**Worked problem: Heitler–London exchange of a distant donor pair**

**Statement.** Two neutral P donors in Si lie R = 20 nm apart at zero magnetic field. Model them as isotropic, single-valley hydrogenic centres with an assumed Bohr radius a = 2 nm. The static dielectric constant is ε_r = 11.7 (300 K, compiled value, Ioffe Institute), and ε = ε₀ε_r. Define J = E_triplet − E_singlet. Find J in the Heitler–London approximation, its shortfall from the exact asymptotic law, and the separation at which its leading form changes sign.

**Solution**

**1. Splitting.** Set x = R/a and E_a = e²/(4πεa). The effective mass is m* = 4πεħ²/(e²a), so a and E_a serve as units of length and energy below. With φ = e^(−r)/√π on centres A and B, the states φ_A(1)φ_B(2) ± φ_B(1)φ_A(2) have energies

E_± = −1 + (Q ± A)/(1 ± S²), so J = 2(QS² − A)/(1 − S⁴).

Here Q is the Coulomb energy of two neutral atoms, which decays as e^(−2x) times powers of x. To order e^(−2x), therefore, J/2 = −A, with

A = S²/x − 2Sk + K
S = ∫φ_Aφ_B = e^(−x)(1 + x + x²/3)
k = ∫φ_Aφ_B/r_A = e^(−x)(1 + x)
K = ∬φ_Aφ_B(1) φ_Aφ_B(2)/r₁₂.

**2. Large-x form of K.** Let b = x/2, and measure z along the axis from the midpoint. Near the axis r_A + r_B ≈ x + βρ², with β = b/(b² − z²). The overlap charge is then a thin line of density λ = e^(−x)(b² − z²)/b. For a small transverse separation d,

∫λ(z′)dz′/√[(z − z′)² + d²] → λ(z) ln[4(b² − z²)/d²] + e^(−x)(3z² − b²)/b.

The Gaussian profiles give ⟨ln d²⟩ = ln(2/β) − γ, where γ is Euler's constant. The averaged logarithm becomes γ + ln x, independent of z. Multiplying by λ(z) and integrating from −b to b gives

K → x³e^(−2x)[(2/15)(γ + ln x) − 1/15].

Since S²/x → x³e^(−2x)/9 and 2Sk → 2x³e^(−2x)/3,

**J_HL → 2E_a x³e^(−2x)[28/45 − (2/15)(γ + ln x)].**

**3. Sign.** The bracket equals (2/15)ln(x₀/x), with x₀ = exp(14/3 − γ) = 59.7. The leading form is negative beyond R₀ = x₀a = 119 nm. The exact J is positive: for this real, spin-independent Hamiltonian the two-electron ground state has a nodeless spatial function, which is symmetric and hence a singlet.

**4. Values at R = 20 nm.** Here x = 10 and E_a = 61.5 meV, so

J_HL = 6.04 × 10⁻⁸ eV (leading form).

Evaluating S, k and K at this x, without the large-x limit, gives 5.75 × 10⁻⁸ eV.

For two such centres with one electron each, the Herring–Flicker law states that, as x → ∞,

J_as = C E_a x^(5/2)e^(−2x), C = 4√π ∫₀¹ u^(3/2)(2 − u)^(1/2)e^(−u)du = 1.637.

At this x it gives J_as = 6.56 × 10⁻⁸ eV. The leading Heitler–London form falls short of it by 7.9 %, and the full Heitler–London value by 12 %. Both percentages refer to the leading term of the exact splitting, without its finite-x corrections.

**5. Growth of the error.** The ratio of the two leading forms is

J_HL/J_as = [4/(15C)] √x ln(x₀/x).

Its derivative vanishes at x = x₀/e² = 8.08, where the ratio peaks at 0.926. The pair already lies beyond this peak. With increasing R the ratio falls steadily and reaches zero at R₀, so the false sign completes a shortfall already present at 20 nm.

The ratio J/J_as of the Heitler–London splitting to the Herring–Flicker law is plotted against R for a = 2 nm, with J taken in its leading form and in full. The leading form passes its shallow peak and then falls through zero at R₀ = 119 nm. The full Heitler–London value also turns negative, at a somewhat smaller separation.

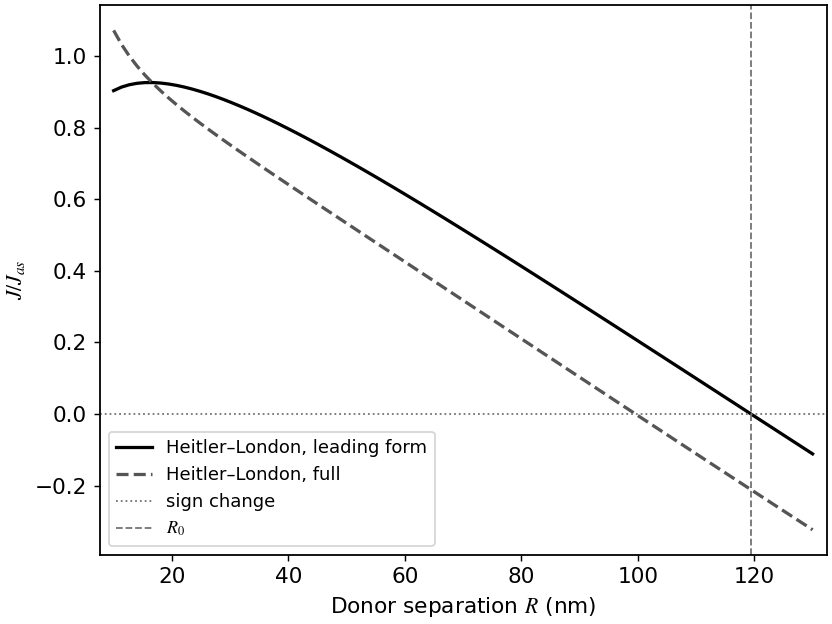

